SOLUTION KEY: GAIN LINESHAPE WITH A FINITE CORRELATION TIME

Question (20 marks)

In a model quantum well, carrier–carrier scattering makes the transition frequency of one electron–hole pair fluctuate as ω₀ + δω(t). The noise δω is real, stationary and Gaussian, with zero mean and

⟨δω(t) δω(t′)⟩ = D² exp(−|t − t′|/τ).

Derive the mean dipole decay and the gain line by two methods. Find the limits Dτ → 0 and Dτ → ∞ and the far wings. State what each method assumes.

Conventions

D is an angular frequency and Δ = ω − ω₀ is the detuning. Put κ = Dτ and γ = D²τ. The inversion N = f_e + f_h − 1 is constant, where f_e and f_h are the electron and hole occupations. The field is weak, with coupling rate Ω. In the rotating-wave approximation the dipole obeys

dp/dt = −i(ω₀ + δω)p − iNΩ exp(−iωt).

Its averaged steady solution is

⟨p⟩ = −iNΩ exp(−iωt) ∫₀^∞ φ(t′) exp(iΔt′) dt′,
φ(t) = ⟨exp(−iX)⟩, X = ∫₀ᵗ δω(s) ds.

The absorbed power is proportional to Im[⟨p⟩ exp(iωt)/Ω]. The gain has the opposite sign and is therefore proportional to N L(Δ), where

L(Δ) = (1/π) Re ∫₀^∞ φ(t) exp(iΔt) dt, ∫ L dΔ = 1.

Result to be shown

φ(t) = exp{−κ²[exp(−t/τ) − 1 + t/τ]}.

L tends to a Lorentzian of half width at half maximum γ for κ → 0, and to a Gaussian of standard deviation D for κ → ∞. For |Δ| → ∞ at fixed D and τ, L → D²/(πτΔ⁴).

METHOD A: GAUSSIAN AVERAGE AND TIME-DOMAIN ANALYSIS (8 marks)

A1. Decay. X is a linear functional of a Gaussian process, so it is a Gaussian variable of zero mean, and ⟨exp(−iX)⟩ = exp(−⟨X²⟩/2). Its variance is

⟨X²⟩ = 2D² ∫₀ᵗ (t − s) exp(−s/τ) ds
= 2D²τ²[exp(−t/τ) − 1 + t/τ].

Half of this is the exponent in φ. Differentiation gives

dφ/dt = −D²τ[1 − exp(−t/τ)] φ.

The decay rate starts at zero and rises to γ over the time τ. This time dependence is the non-Markovian feature of the mean dipole.

A2. Fast noise. Hold T = γt fixed, so that t/τ = T/κ². The exponent becomes

−κ²[exp(−T/κ²) − 1 + T/κ²] → −T as κ → 0.

Since φ ≤ exp(κ²) exp(−T), the limit may be taken under the integral. At fixed Δ/γ,

L → (1/π) γ/(Δ² + γ²).

A3. Slow noise. Hold y = Dt fixed. The exponent becomes

−κ²[exp(−y/κ) − 1 + y/κ] = −y² ∫₀¹ (1 − u) exp(−uy/κ) du → −y²/2 as κ → ∞.

The integral over u grows with κ, so for κ ≥ 1 the function φ is bounded by its integrable form at κ = 1. The limit again passes under the integral:

L → exp(−Δ²/2D²)/(D√(2π)).

A4. Wings. Every derivative of φ is φ times a polynomial in exp(−t/τ), hence integrable. Repeated integration by parts gives the asymptotic series

∫₀^∞ φ exp(iΔt) dt ~ Σₖ φ⁽ᵏ⁾(0) (i/Δ)ᵏ⁺¹.

Odd k alone contribute to the real part. From the expression for φ,

φ′(0) = 0, φ‴(0) = D²/τ, φ⁽⁵⁾(0) = D²/τ³ − 10D⁴/τ.

Therefore

L = [D²/(πτΔ⁴)] [1 + (10D² − 1/τ²)/Δ² + O(Δ⁻⁴)].

The fourth-power law requires the correction to be small. For κ ≪ 1 this means |Δ| ≫ 1/τ. For κ ≫ 1 it means |Δ| ≫ √10 D, so passing 1/τ does not suffice there.

METHOD B: STOCHASTIC EVOLUTION EQUATION AND MODE SUM (8 marks)

B1. Evolution equation. Treat δω as an Ornstein–Uhlenbeck process, that is, a Markov diffusion with relaxation rate 1/τ and stationary density

f₀(w) = exp(−w²/2D²)/(D√(2π)).

Let P(w,t) be the average of exp(−iX) restricted to paths that end at δω(t) = w. Then

∂P/∂t = −iwP + (1/τ) ∂/∂w [wP + D² ∂P/∂w],
P(w,0) = f₀(w), φ(t) = ∫ P dw.

B2. Ladder. Expand P = f₀ Σₙ aₙ(t) Heₙ(w/D)/√(n!), where Heₙ are the Hermite polynomials orthogonal under the standard normal density. The diffusion operator gives −n/τ on the nth term. The recurrence y Heₙ = Heₙ₊₁ + n Heₙ₋₁ then yields

daₙ/dt = −(n/τ)aₙ − iD[√n aₙ₋₁ + √(n+1) aₙ₊₁],

with a₀(0) = 1, all other aₙ(0) = 0, and φ = a₀.

B3. Solution. Insert aₙ = φ zⁿ/√(n!). Every rung is satisfied if

dz/dt = −z/τ − iD, dφ/dt = −iDzφ.

With z(0) = 0 and φ(0) = 1,

z = −iκ[1 − exp(−t/τ)],
φ = exp{−κ²[exp(−t/τ) − 1 + t/τ]}.

This is the required decay, obtained without computing the variance of X.

B4. Mode sum. Expanding exp[−κ² exp(−t/τ)] in powers of its exponent and transforming each term gives

L(Δ) = (1/π) Σₙ cₙ Γₙ/(Δ² + Γₙ²), n = 0, 1, 2, …
cₙ = exp(κ²)(−κ²)ⁿ/n!, Γₙ = (n + κ²)/τ.

B5. Fast noise. For κ → 0 the term n = 0 has weight c₀ → 1 and half width Γ₀ = κ²/τ = γ. Relative to the peak 1/(πγ), the term n ≥ 1 is at most of order κ²ⁿ⁺², so the Lorentzian of half width γ remains.

At fixed nonzero Δτ, the terms n = 0 and n = 1 are both of order κ². Together they give

L → (γ/π)[1/Δ² − 1/(Δ² + 1/τ²)] = (γ/π)/[Δ²(1 + Δ²τ²)].

The negative second mode turns the Δ⁻² wing of the first into a Δ⁻⁴ wing beyond 1/τ.

B6. Slow noise. For τ → ∞ at fixed D the diffusion term in B1 vanishes and P = f₀(w) exp(−iwt). Its transform is L(Δ) = f₀(Δ), the Gaussian of standard deviation D.

B7. Wings. Use the identity

Γ/(Δ² + Γ²) = Γ/Δ² − Γ³/Δ⁴ + Γ⁵/[Δ⁴(Δ² + Γ²)].

The moments of the weights follow from

Σₙ cₙ exp[q(n + κ²)] = exp[−κ²(exp q − 1 − q)].

Its powers of q give Σ cₙΓₙ = 0 and Σ cₙΓₙ³ = −κ²/τ³ = −D²/τ. The last term of the identity sums to at most Σ|cₙ|Γₙ⁵/Δ⁶, which is finite. Hence L = D²/(πτΔ⁴) + O(Δ⁻⁶), as in A4.

NUMERICAL CHECK (2 marks)

Assume ħD = 10 meV and τ = 40 fs for the model well. Then κ = 0.608, which lies between the two limits, and ħγ = 6.08 meV. Solving L(Δ) = L(0)/2 with the mode sum gives a half width of 5.62 meV, smaller than ħγ.

At a detuning of ħΔ = 60 meV, the Lorentzian of half width γ exceeds the full line by a factor of 11.5. In this model, the Lorentzian therefore overstates the gain contribution of the pair at that detuning.

L/ħ, the line per unit of ħΔ, is plotted on logarithmic axes against the detuning for ħD = 10 meV and τ = 40 fs, together with the Lorentzian of half width γ. The full line is the higher one near the centre, but its wing falls as Δ⁻⁴ and that of the Lorentzian only as Δ⁻², so the two separate increasingly at large detuning. The vertical line marks ħΔ = 60 meV.

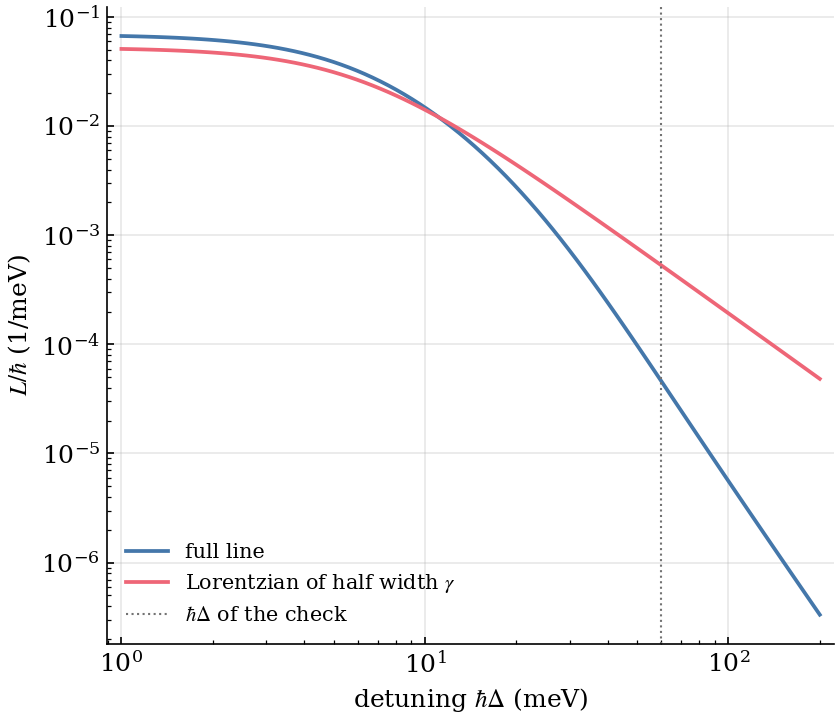

WHAT EACH METHOD ASSUMES (2 marks)

Both methods assume a weak field, the rotating-wave approximation, constant inversion, and classical noise that is independent of the field and the dipole.

Method A assumes that the whole frequency path is jointly Gaussian. It needs no Markov property: for another integrable stationary correlation C(s), the exponent in A1 becomes −∫₀ᵗ (t − s)C(s) ds. The exponential form of C enters when this integral is evaluated.

Method B assumes that the frequency is a Markov diffusion with linear relaxation, constant diffusion strength and a stationary initial distribution. Gaussian statistics and the exponential correlation then follow. The frequency is Markovian, while the mean dipole alone has the time-dependent decay rate found in A1.

By Doob's theorem, a stationary Gaussian process with this exponential correlation is the Ornstein–Uhlenbeck process. The two sets of noise assumptions therefore describe the same process, and the two results must agree.